Follow one layer, the silicon touching the oxide, as the gate voltage rises from A to C.

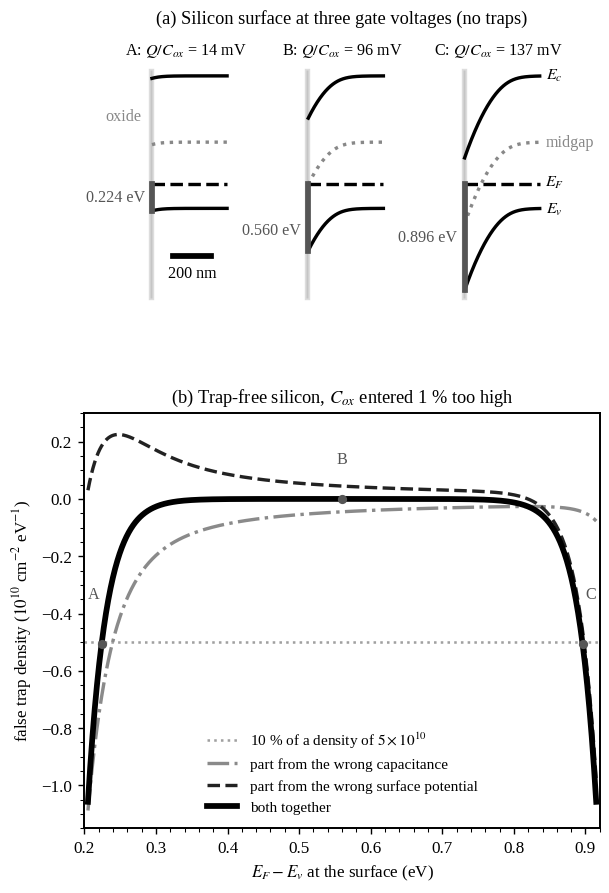

**1. Locate it.** In (a), the dark bar runs from $E_v$ to the Fermi level $E_F$ at the surface. Its length is the layer's horizontal position in (b). At A the layer holds mostly holes. At B, $E_F$ meets midgap and carriers are scarcest. At C electrons dominate.

**2. Split the error.** Panel (b) is calculated for classical carriers, no traps and a correctly known flat-band point. The oxide capacitance $C_{ox}$ enters the analysis twice: in removing the oxide's series capacitance and in finding the surface potential. Each use has its own thin curve. At B, compare their heights above and below zero: that is why the thick curve lies where it does. At C, see which thin curve the thick one follows; that use of $C_{ox}$ does the damage there.

**3. Test the slope.** On the right, find where the thick curve passes $-0.1$ and $-1.0$. The points are about 0.06 eV apart. At 300 K, a tenfold rise in electron density needs

$$kT\ln 10 = 0.0259\ \text{eV}\times 2.303 \approx 0.060\ \text{eV}.$$

So the false trap density grows in step with the layer's own electrons.